# From single jumps to a decaying composition wave

An atom jumps between the sites of a crystal. Three premises fix its random walk:

- The sites $\mathbf r$ form an infinite Bravais lattice.
- The atom leaves its site at the total rate $\Gamma$, whatever it did before.
- Each jump is one of $Z$ vectors $\mathbf s$, all equally likely. With every $\mathbf s$ the set contains $-\mathbf s$.

The seven problems below lead from these premises to the fading of a layered Cu–Au crystal. At each **Predict**, stop and commit yourself to an answer before you read on.

## Problem 1. Solve the walk on any Bravais lattice

Let $P(\mathbf r,t)$ be the probability of finding the atom at $\mathbf r$ at time $t$, with the start at $\mathbf r=0$. Write its rate equation and solve it with the transform
$$\hat P(\mathbf k,t)=\sum_{\mathbf r}P(\mathbf r,t)\,e^{i\mathbf k\cdot\mathbf r}.$$

**Predict.** The rate equation couples every site to its neighbours. How many values of $\mathbf k$ will each transformed equation couple?

### Solution

Probability arrives at $\mathbf r$ from the sites $\mathbf r-\mathbf s$, from each at the rate $\Gamma/Z$. It leaves $\mathbf r$ at the rate $\Gamma$. Hence
$$\frac{dP(\mathbf r,t)}{dt}=\Gamma\left[\frac1Z\sum_{\mathbf s}P(\mathbf r-\mathbf s,t)-P(\mathbf r,t)\right].$$

Multiply by $e^{i\mathbf k\cdot\mathbf r}$ and sum over $\mathbf r$. In the arrival term, put $\mathbf r=\mathbf r'+\mathbf s$. The sum over $\mathbf r'$ gives $\hat P$ again, with a factor $e^{i\mathbf k\cdot\mathbf s}$ in front. Therefore
$$\frac{d\hat P}{dt}=-\Gamma\,[1-\lambda(\mathbf k)]\,\hat P,\qquad \lambda(\mathbf k)=\frac1Z\sum_{\mathbf s}e^{i\mathbf k\cdot\mathbf s}.$$

Each equation contains one $\mathbf k$ alone. The start at the origin means $\hat P(\mathbf k,0)=1$, so
$$\boxed{\hat P(\mathbf k,t)=\exp\{-\Gamma t\,[1-\lambda(\mathbf k)]\}}$$

Two properties follow at once. Since $\lambda(0)=1$, the total probability stays 1. Since $\mathbf s$ and $-\mathbf s$ occur in pairs, $\lambda$ is an average of cosines. It is real and at most 1, so no wave grows.

## Problem 2. Reduce an fcc crystal to a chain of planes

Take an fcc crystal with cubic lattice parameter $a_c$ and jumps to the 12 nearest neighbours. Find the probability that the atom is in the $n$th (001) plane, wherever it sits within that plane.

**Predict.** Some jumps stay within a (001) plane. What fraction of all jumps leads to the plane above?

### Solution

The jump vectors are $(\pm1,\pm1,0)a_c/2$, $(\pm1,0,\pm1)a_c/2$ and $(0,\pm1,\pm1)a_c/2$. Their average is
$$\lambda=\frac13\left[\cos\frac{k_xa_c}2\cos\frac{k_ya_c}2+\cos\frac{k_ya_c}2\cos\frac{k_za_c}2+\cos\frac{k_za_c}2\cos\frac{k_xa_c}2\right].$$

Setting $k_x=k_y=0$ in $\hat P$ removes the phases within a plane, so it sums the probability over each plane. Write $k$ for $k_z$ and $a=a_c/2$ for the spacing of the planes. Then $\lambda=(1+2\cos ka)/3$ and
$$\Gamma(1-\lambda)=\frac{2\Gamma}3(1-\cos ka)=2w(1-\cos ka),\qquad w=\frac\Gamma3 .$$

Counting gives the same $w$: four of the 12 vectors lead up, four lead down, and four stay in the plane. One third of the jumps therefore leads to the plane above. The plane number performs a walk on a chain, with the rate $w$ in each direction:
$$\frac{dP_n}{dt}=w\,(P_{n-1}+P_{n+1}-2P_n).$$

From here on, $w$ is the rate for one direction. The rate of changing plane at all is $2w$.

## Problem 3. Return to real space

Invert the transform for the chain. Use the scaled time $\tau=2wt$ and the phase $\theta=ka$ between adjacent planes.

**Predict.** A walker that changes plane at the total rate $2w$ has not yet done so with probability $e^{-\tau}$. Should $P_0$ be equal to this, or larger?

### Solution

Probabilities on a chain are the Fourier coefficients of $\hat P$ over one period of $\theta$:
$$P_n(t)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{-in\theta}e^{-\tau(1-\cos\theta)}\,d\theta .$$

The second factor is even in $\theta$, so the sine part of $e^{-in\theta}$ integrates to zero:
$$P_n(t)=e^{-\tau}\,\frac1\pi\int_0^\pi e^{\tau\cos\theta}\cos n\theta\,d\theta .$$

The integral with its factor $1/\pi$ is the integral representation of the modified Bessel function $I_n(\tau)$ for integer $n$. Thus
$$\boxed{P_n(t)=e^{-2wt}\,I_n(2wt)}$$

Verify this in the rate equation. The identity $I_n'=(I_{n-1}+I_{n+1})/2$ gives
$$\frac{dP_n}{d\tau}=\frac{P_{n-1}+P_{n+1}}2-P_n ,$$
and the factor $d\tau/dt=2w$ restores the equation of Problem 2.

For $\tau>0$ the function $I_0(\tau)$ exceeds 1, so $P_0$ is larger than $e^{-\tau}$. The excess belongs to walkers that left the plane and came back. At $\tau=1$ the probability of being in the starting plane is 0.466, while the probability of never having left it is 0.368.

## Problem 4. Find the diffusivity and the excess kurtosis

Obtain $\langle n^2\rangle$ and $\langle n^4\rangle$ without summing Bessel functions. The diffusivity $D$ is defined by $\langle x^2\rangle=2Dt$ with $x=na$. The excess kurtosis is $\gamma=\langle n^4\rangle/\langle n^2\rangle^2-3$, which vanishes for a Gaussian.

**Predict.** The variance of a sum of independent steps grows in proportion to their number. Will $\gamma$ grow, stay or fall with time?

### Solution

The logarithm of $\hat P$ generates the cumulants $\kappa_m$ of $n$:
$$\ln\hat P=\sum_{m\ge1}\kappa_m\frac{(i\theta)^m}{m!}.$$

For the chain,
$$\ln\hat P=-\tau(1-\cos\theta)=-\tau\frac{\theta^2}{2}+\tau\frac{\theta^4}{24}-\dots$$

Compare powers. The second-order term of the general series is $-\kappa_2\theta^2/2$, and the fourth-order term is $+\kappa_4\theta^4/24$. Hence $\kappa_2=\kappa_4=\tau$, and the odd cumulants vanish.

With zero mean and zero third cumulant,
$$\langle n^2\rangle=\tau,\qquad \langle n^4\rangle=\kappa_4+3\kappa_2^2=\tau+3\tau^2 .$$

The first result gives $\langle x^2\rangle=2wa^2t$, and so
$$\boxed{D=wa^2}\qquad\qquad\boxed{\gamma=\frac1{2wt}}$$

The excess kurtosis falls with time. It is the reciprocal of $2wt$, the mean number of plane changes made so far.

The fcc crystal offers a check on $D$. Problem 2 gives $D=(\Gamma/3)(a_c/2)^2=\Gamma a_c^2/12$. In three dimensions, $\Gamma t$ independent jumps of squared length $a_c^2/2$ give $\langle r^2\rangle=\Gamma t\,a_c^2/2$. Setting this equal to $6Dt$ again yields $D=\Gamma a_c^2/12$.

## Problem 5. Take the continuum limit

Hold the position $x=na$, the time $t>0$ and the diffusivity $D=wa^2$ fixed, and let $a\to0$. Find the limit of the probability density $P_n/a$.

**Predict.** As $a$ shrinks, must $w$ stay the same, grow as $1/a$, or grow as $1/a^2$?

### Solution

Fixed $D$ requires $w=D/a^2$, so the jump rate grows as $1/a^2$. In terms of $k=\theta/a$, the integral of Problem 3 reads
$$\frac{P_n}a=\frac1{2\pi}\int_{-\pi/a}^{\pi/a}\cos(kx)\,\exp\left[-\frac{2Dt}{a^2}(1-\cos ka)\right]dk .$$

At fixed $k$, the exponent tends to $-Dk^2t$. To carry the limit through the integral, we need a bound that does not depend on $a$. For $|\theta|\le\pi$ we have $|\sin(\theta/2)|\ge|\theta|/\pi$, hence
$$1-\cos\theta=2\sin^2\frac\theta2\ \ge\ \frac{2\theta^2}{\pi^2}.$$

The exponential therefore stays below $\exp(-4Dk^2t/\pi^2)$, which can be integrated over all $k$. Dominated convergence permits the limit under the integral:
$$\frac{P_n}a\ \to\ \frac1{2\pi}\int_{-\infty}^{\infty}\cos(kx)\,e^{-Dk^2t}\,dk=\frac{1}{\sqrt{4\pi Dt}}\exp\left(-\frac{x^2}{4Dt}\right).$$

This Gaussian solves Fick's second law, $\partial_t p=D\,\partial_x^2p$, for a source at the origin.

## Problem 6. See which error the kurtosis measures

Keep the lattice, and let many plane changes occur, so that $\tau$ is large. Find the first correction to the Gaussian at a fixed scaled position $z=n/\sqrt\tau$.

**Predict.** The lattice walk has positive excess kurtosis. Does the Gaussian put too much or too little probability at the centre?

### Solution

Substitute $\theta=u/\sqrt\tau$ in the integral for $P_n$. The exponent becomes
$$-\tau(1-\cos\theta)=-\frac{u^2}2+\frac{u^4}{24\tau}-\dots$$

The next term is of order $1/\tau^2$ at fixed $u$. Expand the exponential to first order in $1/\tau$:
$$P_n\simeq\frac1{2\pi\sqrt\tau}\int_{-\infty}^{\infty}e^{-iuz}e^{-u^2/2}\left(1+\frac{u^4}{24\tau}\right)du .$$

The bound of Problem 5 keeps the integrand below $e^{-2u^2/\pi^2}$, so the omitted terms still integrate to order $1/\tau^2$, and the extended limits add an exponentially small amount. The remaining integral is
$$\int_{-\infty}^{\infty}u^4e^{-u^2/2}e^{-iuz}\,du=\sqrt{2\pi}\,e^{-z^2/2}(z^4-6z^2+3).$$

With $\gamma=1/\tau$ the result is
$$P_n\simeq\frac{e^{-z^2/2}}{\sqrt{2\pi\tau}}\left[1+\frac\gamma{24}(z^4-6z^2+3)\right].$$

At $z=0$ the bracket equals $1+\gamma/8$. The Gaussian puts too little probability at the centre. The bracket passes through 1 at $|z|=$ 0.742 and at $|z|=$ 2.33. Between these positions the first-order correction is negative, and outside them it is positive.

Compare the three expressions at $\tau=$ 10:

| Plane $n$ | Bessel result | Gaussian | Gaussian with correction |
|---|---|---|---|
| 0 | 0.1278 | 0.1262 | 0.1277 |
| 4 | 0.05568 | 0.05669 | 0.05573 |
| 8 | 0.005269 | 0.005142 | 0.005262 |

In each row the correction brings the Gaussian closer to the Bessel result.

So $\gamma$ measures the relative error of Fick's second law for a spreading point source, at fixed $z$ and large $\tau$. Keep these conditions in mind. A periodic profile has a fixed $\theta$, and the next problem shows what that changes.

## Problem 7. Let a Cu–Au multilayer fade

A model Cu–Au multilayer is stacked along [001] on a single fcc lattice. Two planes of Au alternate with two planes of Cu, so the period is four planes. Every pair of nearest neighbours exchanges its atoms at the rate $\Gamma/12$, whichever species they are. The assumed parameters are a plane spacing $a=$ 0.2 nm and a rate $w=$ 10⁻⁴ s$^{-1}$.

Find (a) the equation for the composition, (b) the decay of the wave, (c) the diffusivity that Fick's second law would infer from this decay, and (d) the period needed to bring that inference within a fraction 0.01 of $D$.

**Predict.** The excess kurtosis falls with time. Does the fractional error of Fick's law in the amplitude of the wave fall as well?

### Solution

**(a) The composition follows the same equation.** Let $\sigma_i=1$ if site $i$ holds Au, and $\sigma_i=0$ if it holds Cu. An exchange with neighbour $j$ replaces $\sigma_i$ by $\sigma_j$. As the rate does not depend on the species, averaging gives
$$\frac{d\langle\sigma_i\rangle}{dt}=\frac\Gamma{12}\sum_j\left(\langle\sigma_j\rangle-\langle\sigma_i\rangle\right).$$

Let $c_n$ be the mean Au fraction of plane $n$. Each site has four neighbours in each adjacent plane, and $4\Gamma/12=w$. Therefore
$$\frac{dc_n}{dt}=w\,(c_{n-1}+c_{n+1}-2c_n).$$

This is the equation of the chain, so its propagator spreads any initial profile:
$$c_n(t)=\sum_mP_{n-m}(t)\,c_m(0).$$

**(b) The wave decays at a single rate.** Insert $c_n=\bar c+A(t)\cos(n\theta+\varphi)$. The neighbours satisfy
$$\cos(n\theta+\theta+\varphi)+\cos(n\theta-\theta+\varphi)=2\cos\theta\,\cos(n\theta+\varphi),$$
and hence
$$A(t)=A(0)\exp[-2wt(1-\cos\theta)].$$

**Predict.** The profile 1, 1, 0, 0 looks like a square wave. How many cosines does it need on the lattice?

One is enough. Number the Au planes 0 and 1. Then
$$c_n(0)=\frac12+\frac1{\sqrt2}\cos\left(\frac{\pi n}2-\frac\pi4\right)$$
takes the values 1, 1, 0, 0 in turn. Its phase step is $\theta=\pi/2$, for which $\cos\theta=0$. The whole profile decays as
$$\boxed{\frac{A(t)}{A(0)}=e^{-2wt}}$$

The decay time is $1/(2w)=$ 5000 s. After 3600 s, an original Au plane has the mean Au fraction $(1+e^{-2wt})/2=$ 0.743.

**(c) Fick's law runs ahead.** Apply Fick's second law to the same cosine, with $k=\theta/a=\pi/(2a)$. Its decay rate is
$$Dk^2=wa^2\frac{\pi^2}{4a^2}=\frac{\pi^2}4w .$$

Since $\pi^2/4>2$, this rate is larger than the lattice rate $2w$, by the factor $\pi^2/8=$ 1.23. The lattice amplitude divided by the Fick amplitude is $\exp[(\pi^2/4-2)wt]$, which grows with time:

| Time (s) | $A/A(0)$, lattice | $A/A(0)$, Fick | Lattice / Fick | $\gamma$ |
|---|---|---|---|---|
| 3600 | 0.487 | 0.411 | 1.18 | 1.39 |
| 10800 | 0.115 | 0.0696 | 1.66 | 0.463 |
| 18000 | 0.0273 | 0.0118 | 2.32 | 0.278 |

The two last columns move in opposite directions. To see why, expand the difference between the exponents:
$$wt\theta^2-2wt(1-\cos\theta)=\frac{2wt\,\theta^4}{24}-\dots=\frac{\kappa_4\theta^4}{24}-\dots$$

The fourth cumulant $\kappa_4=2wt$ grows with time. The excess kurtosis divides it by $\kappa_2^2$, which grows faster. That division suits a point source, whose profile widens and whose relevant $\theta$ shrinks as $1/\sqrt\tau$. In the multilayer $\theta$ stays at $\pi/2$, so the error in the exponent accumulates.

Now reverse the calculation. Suppose that the decay rate $2w$ is observed and Fick's law is used to convert it. The inferred diffusivity is
$$D_{\rm F}=\frac{2w}{k^2}=\frac8{\pi^2}\,wa^2 .$$

For the model this is 3.24 × 10⁻⁶ nm²/s, whereas $D=wa^2=$ 4.00 × 10⁻⁶ nm²/s. The ratio is 0.811, and it depends neither on the assumed rate nor on the assumed spacing.

**(d) A longer period closes the gap.** For a general phase step the ratio is
$$\frac{D_{\rm F}}D=\frac{2(1-\cos\theta)}{\theta^2}=\left[\frac{\sin(\theta/2)}{\theta/2}\right]^2 .$$

The lattice decay rate $2w(1-\cos\theta)$ is compared with Fick's rate $w\theta^2$ in the figure, both divided by $w$ and plotted against the phase step. The curves merge at small $\theta$, where the period is long, and separate as $\theta$ grows. At the marked four-plane period, Fick's rate is already 1.23 times the lattice rate.

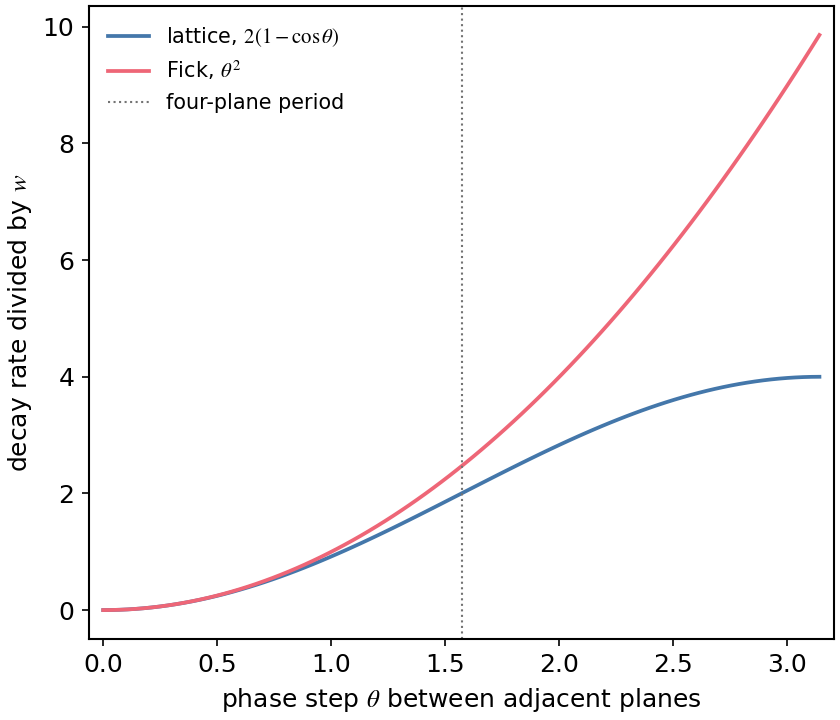

A period of $N$ planes has $\theta=2\pi/N$. Because $\sin u/u$ decreases for $0<u\le\pi/2$, the ratio rises towards 1 as $N$ increases. It first comes within 0.01 of 1 at $N=$ 19 planes.

For any period, the lattice rate gives the diffusivity without this error:
$$\boxed{D=\frac{a^2}{2(1-\cos\theta)}\left(-\frac{d\ln A}{dt}\right)}$$

At the four-plane period this reduces to $D=(a^2/2)(-d\ln A/dt)$.